# Shunt peaking when the inductor has a capacitance of its own: solution key

## Problem and premises

A SiGe transimpedance stage has a load resistor $R$ = 200 Ω and a load capacitance $C$ = 30 fF. An inductor $L=mR^2C$ in series with $R$ extends its bandwidth. Derive the maximally flat design and the design of widest bandwidth. Then drop the assumption that the coil is a pure inductance, find the first correction to each bandwidth, and evaluate it.

The solution rests on the following premises.

1. The circuit is linear, signals vary as $e^{j\omega t}$, and $s=j\omega$. The transistor is an ideal current source that delivers the signal current to the output node at every frequency. The transimpedance is therefore, up to its sign, the load impedance $Z$.
2. The capacitance $C$ joins the output node to ground. The resistor joins the output node to an inner node. The coil joins the inner node to the supply, which is signal ground. The coil is lossless, and all element values are independent of frequency.
3. The assumption under examination is that the inner node has no capacitance. When it is dropped, a capacitance $C_p$ joins that node to ground and so lies in parallel with $L$. We take an assumed model value $C_p$ = 3 fF, the same for every coil considered. Every number that depends on $C_p$ belongs to this model.
4. The 3 dB bandwidth is the lowest frequency at which $|Z|^2=R^2/2$.

The dimensionless variables are

$$p=sRC,\qquad x=\omega RC,\qquad u=x^2,\qquad k=\frac{C_p}{C}.$$

Without the coil, $Z=R/(1+p)$ and the bandwidth is $f_0=1/(2\pi RC)$. The value of $x$ at the band edge is thus the factor by which the coil extends the bandwidth.

## (a) The two designs with a pure inductance

The branch $R+sL=R(1+mp)$ is in parallel with $1/(sC)=R/p$, so

$$\frac{Z}{R}=\frac{1+mp}{1+p+mp^2},\qquad \left|\frac{Z}{R}\right|^2=\frac{1+m^2u}{1+(1-2m)u+m^2u^2}. \tag{1}$$

Subtracting twice the numerator of $|Z/R|^2$ from its denominator gives the band-edge condition

$$F_0(u,m)=m^2u^2+(1-2m-2m^2)\,u-1=0. \tag{2}$$

The magnitude is below $R/\sqrt2$ where $F_0>0$. For $m>0$ the product of the two roots in $u$ is $-1/m^2$, so there is a single positive root, which we call $u_0(m)$.

**Flat design (index 1).** At low frequency (1) gives $|Z/R|^2=1-(1-2m-m^2)u+O(u^2)$. The response is called maximally flat when the term linear in $u$ vanishes, that is, when $1-2m=m^2$. Equation (2) then becomes $m^2(u^2-u)=1$, and

$$m_1=\sqrt2-1,\qquad u_1=\frac12+\sqrt{\frac14+\frac1{m_1^2}}. \tag{3}$$

The extension factor is $x_1=\sqrt{u_1}$ = 1.722.

**Widest design (index 2).** For $u>2$, completing the square in $m$ turns (2) into

$$F_0=u(u-2)\left(m-\frac1{u-2}\right)^2+\frac{u^2-4u+2}{u-2}. \tag{4}$$

The first term cannot be negative, and the second is positive for $u>2+\sqrt2$. No real $m$ therefore puts the band edge above $u=2+\sqrt2$. At that value the second term vanishes, and the first vanishes if $m=1/(u-2)$. Hence

$$m_2=\frac1{\sqrt2},\qquad u_2=2+\sqrt2, \tag{5}$$

and the greatest extension factor is $x_2=\sqrt{u_2}$ = 1.848.

## (b) Where the assumption enters

The assumption enters in the first step of (a), where the reactance of the coil is written as $\omega L$ with one constant $L$. Through it, the same $m$ governs both the curvature of the response near zero frequency and the position of the band edge.

With $C_p$ in parallel, the coil has the admittance $1/(j\omega L)+j\omega C_p$ and the reactance

$$X=\frac{\omega L}{1-\omega^2LC_p}.$$

The coil is still a pure reactance. At any one frequency, the magnitude in (1) and the expressions (2) and (4) therefore remain valid if $m$ is replaced by the effective value

$$m_e(u)=\frac{m}{1-\theta},\qquad \theta=\omega^2LC_p=mku. \tag{6}$$

The quantity $\theta$ equals $(f/f_s)^2$, where $f=\omega/2\pi$ and $f_s=1/(2\pi\sqrt{LC_p})$ is the self-resonant frequency of the coil. Below self-resonance the coil acts as a larger inductance than it does at zero frequency. Expanding (6) for $\theta\ll1$ gives

$$\delta m=m_e-m=m^2ku+O(k^2). \tag{7}$$

The expansions below take $\theta\ll1$ at the band edge as their premise.

## (c) The full response and the condition for flatness

The branch impedance is now $R\,[1+mp/(1+mkp^2)]$. Placing it in parallel with $R/p$ gives

$$\frac ZR=\frac{1+mp+mkp^2}{1+p+m(1+k)p^2+mkp^3}.$$

Write $|Z/R|^2=A/B$. Separating real and imaginary parts at $p=jx$ gives

$$A=(1-mku)^2+m^2u,\qquad B=[1-m(1+k)u]^2+u\,(1-mku)^2. \tag{8}$$

Their difference is

$$B-A=(1-2m-m^2)\,u+[m^2(1+2k)-2mk]\,u^2+m^2k^2u^3. \tag{9}$$

The coefficient of $u$ does not contain $k$. **The flat design keeps the value $m_1=\sqrt2-1$ for every $C_p$.** The same conclusion follows from (7): the change in $m$ is of order $u$, and $m$ appears in $|Z/R|^2$ multiplied by at least one power of $u$, so the response first changes at order $u^2$.

At $m=m_1$ we have $1-m_1=\sqrt2\,m_1$, and (9) reduces to

$$B-A=m_1^2u^2\left[1-2\sqrt2\,k+k^2u\right]. \tag{10}$$

For $k\le1/(2\sqrt2)$ the bracket is not negative, so $|Z|$ does not exceed $R$ at any frequency. For larger $k$ the bracket is negative at small $u$, and the response has a peak.

The band edge satisfies $B-2A=0$, which is the cubic

$$m^2k^2u^3+[m^2(1+2k-k^2)-2mk]\,u^2+(1-2m-2m^2+2mk)\,u-1=0. \tag{11}$$

Its left side equals $(1-\theta)^2F_0(u,m_e)$, and it reduces to (2) at $k=0$. Suppose that

$$m\,(1+2k-k^2)>2k. \tag{12}$$

Then the first two coefficients are positive and the last is negative, so the sequence of coefficients changes sign once, whatever the sign of the third. By Descartes' rule of signs the cubic has a single positive root, and that root is the band edge.

## (d) The first correction to the bandwidth

Hold $L$ fixed and switch on a small $k$. The band edge moves from $u_0$ to $u_0+\delta u$ so that $F_0(u,m_e)$ stays zero. To first order,

$$\frac{\partial F_0}{\partial u}\,\delta u+\frac{\partial F_0}{\partial m}\,\delta m=0.$$

The derivatives at $u_0$ follow from (2):

$$u_0\frac{\partial F_0}{\partial u}=2m^2u_0^2+(1-2m-2m^2)u_0=1+m^2u_0^2,$$

$$\frac{\partial F_0}{\partial m}=-2u_0\,[1-m(u_0-2)].$$

The last equality in the first line uses $F_0=0$. Since $\partial F_0/\partial u$ is positive, the implicit function theorem makes the root a smooth function of $k$ near $k=0$.

Insert $\delta m=m^2ku_0$ from (7). The bandwidth is proportional to $\sqrt u$, so its relative change is half that of $u$:

$$\boxed{\;\frac{\delta f}{f}=\gamma k+O(k^2),\qquad \gamma=\frac{m^2u_0^2\,[1-m(u_0-2)]}{1+m^2u_0^2}\;} \tag{13}$$

**Flat design.** With (3), the coefficient is $\gamma_1$ = 0.361. It is positive, so a small coil capacitance widens the band. The derivatives above show that $u_0$ rises with $m$ at $m_1$, and by (7) the capacitance raises the effective $m$ at the band edge.

**Widest design.** Here $m_2(u_2-2)=1$, so $\gamma_2=0$. The bandwidth is stationary with respect to $m$ at its maximum, and the first correction must be sought at order $k^2$.

## (e) The widest design: second order and retuning

Use the form (4) with $m$ replaced by $m_e$. Because $\gamma_2=0$, the shift $\delta u$ is of order $k^2$. The quantity inside the square is then $\delta m+O(k^2)$, and its prefactor is $u_2(u_2-2)=\sqrt2\,u_2$. The second term of (4) vanishes at $u_2$ and has the slope $(2u_2-4)/(u_2-2)=2$ there. To order $k^2$ the band-edge condition reads

$$\sqrt2\,u_2\,(\delta m)^2+2\,\delta u=0.$$

This gives $\delta f/f=\delta u/(2u_2)=-(\delta m)^2/(2\sqrt2)$. From (7), $\delta m=ku_2/2$ to leading order, so $(\delta m)^2=(3+2\sqrt2)k^2/2$. Therefore

$$\boxed{\;\frac{\delta f}{f}=-\beta k^2+O(k^3),\qquad \beta=\frac{4+3\sqrt2}{8}\;} \tag{14}$$

with $\beta$ = 1.03. At fixed $L$ a small coil capacitance narrows the band of this design.

The bound obtained from (4) holds for every real value of $m$, and hence for $m_e$ on either side of self-resonance. At self-resonance itself the branch is open and $|Z/R|^2=1/u$, which is below $1/2$ for $u>u_2$. **No choice of $L$ and $C_p$ in this circuit gives a bandwidth above $x_2f_0$.**

The bound is reached when $m_e(u_2)=m_2$. Equation (6) can be written $1/m_e=1/m-ku$, so the retuned design has

$$m_r=\frac{1}{\sqrt2+(2+\sqrt2)\,k}. \tag{15}$$

If $m_r$ satisfies (12), then $u_2$ is the single positive root of (11), and the full bandwidth $x_2f_0$ is recovered with a smaller coil.

## (f) Size of the corrections in the given stage

The given values yield $RC$ = 6 ps, $f_0$ = 26.5 GHz and $R^2C$ = 1.20 nH. The assumed coil capacitance gives $k$ = 0.10. Condition (12) then requires $m$ > 0.168, which $m_1$, $m_2$ and $m_r$ all satisfy.

| Quantity | Flat design | Widest design |
|---|---|---|
| $m$ | 0.414 | 0.707 |
| $L$ (nH) | 0.497 | 0.849 |
| Bandwidth with $C_p=0$ (GHz) | 45.68 | 49.01 |
| Self-resonance $f_s$ (GHz) | 130 | 99.8 |
| $\theta$ at the uncorrected band edge | 0.123 | 0.241 |
| Leading correction, (13) or (14) (%) | 3.61 | −1.03 |
| Bandwidth with that correction (GHz) | 47.33 | 48.51 |
| Bandwidth from the cubic (11) (GHz) | 47.30 | 48.50 |
| Change according to the cubic (%) | 3.56 | −1.06 |

In both designs the leading term differs from the shift given by the cubic by less than a twentieth of that shift. The flat design gains 1.62 GHz. It remains free of a peak by (10), since $k<1/(2\sqrt2)$. The widest design loses 0.517 GHz. Its shift is the smaller of the two although its $\theta$ is the larger, because its first-order term vanishes.

These opposite shifts bring the two designs closer together. With a pure inductance the bandwidth of the widest design exceeds that of the flat design by 7.3 %. With $C_p$ present and both inductances unchanged, the margin is 2.5 %.

The plot below shows both bandwidths against $C_p$, from the cubic (11) and from the leading corrections (13) and (14), with $R$ and $C$ as given and $L$ held at 0.497 nH for the flat design and 0.849 nH for the widest. The flat design at first gains linearly and the widest design loses quadratically, so that at the assumed 3 fF the gap has shrunk from 3.3 GHz to 1.2 GHz. At larger $C_p$ the curves cross, and the flat design has the wider band over the rest of the range shown.

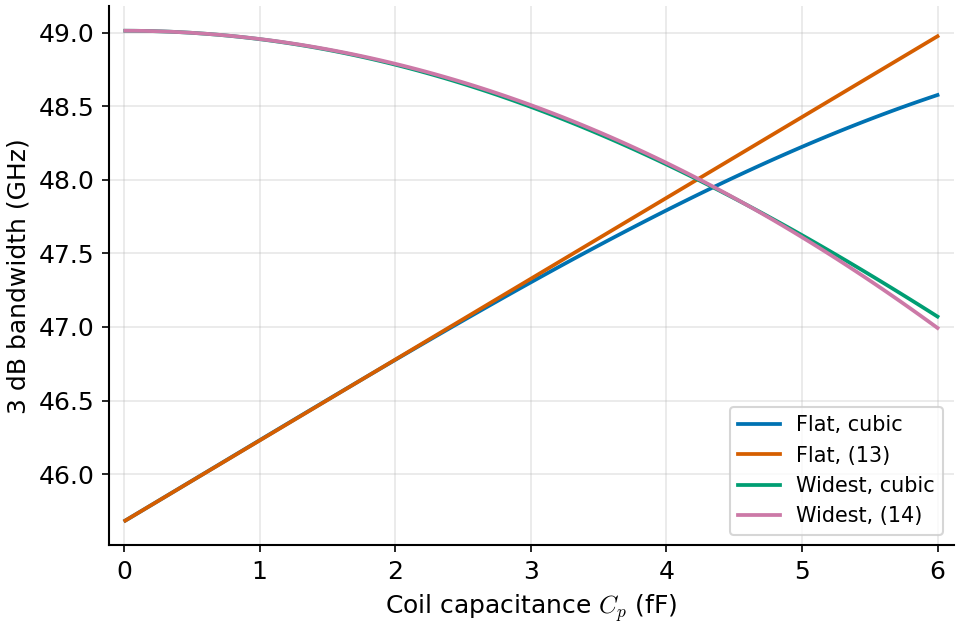

Retuning by (15) gives $m_r$ = 0.570 and $L$ = 0.684 nH, and restores the bandwidth of 49.01 GHz. The height of the peak in the response is the maximum over $u$ of $10\log_{10}(A/B)$, found numerically from (8). For the widest design it is 1.51 dB with a pure inductance, 1.79 dB with $C_p$ and the same inductance, and 0.78 dB after retuning. The retuned stage thus has the same bandwidth as the stage with a pure inductance, and a lower peak.

Finally, let $\varepsilon$ be the permitted relative error in the bandwidth. By the leading terms (13) and (14), the formulas of (a) meet this tolerance up to

$$C_p=\frac{\varepsilon\,C}{\gamma_1}\quad\text{(flat design)},\qquad C_p=C\sqrt{\frac{\varepsilon}{\beta}}\quad\text{(widest design)}.$$

For $\varepsilon$ = 1 % these limits are 0.83 fF for the flat design and 2.96 fF for the widest design.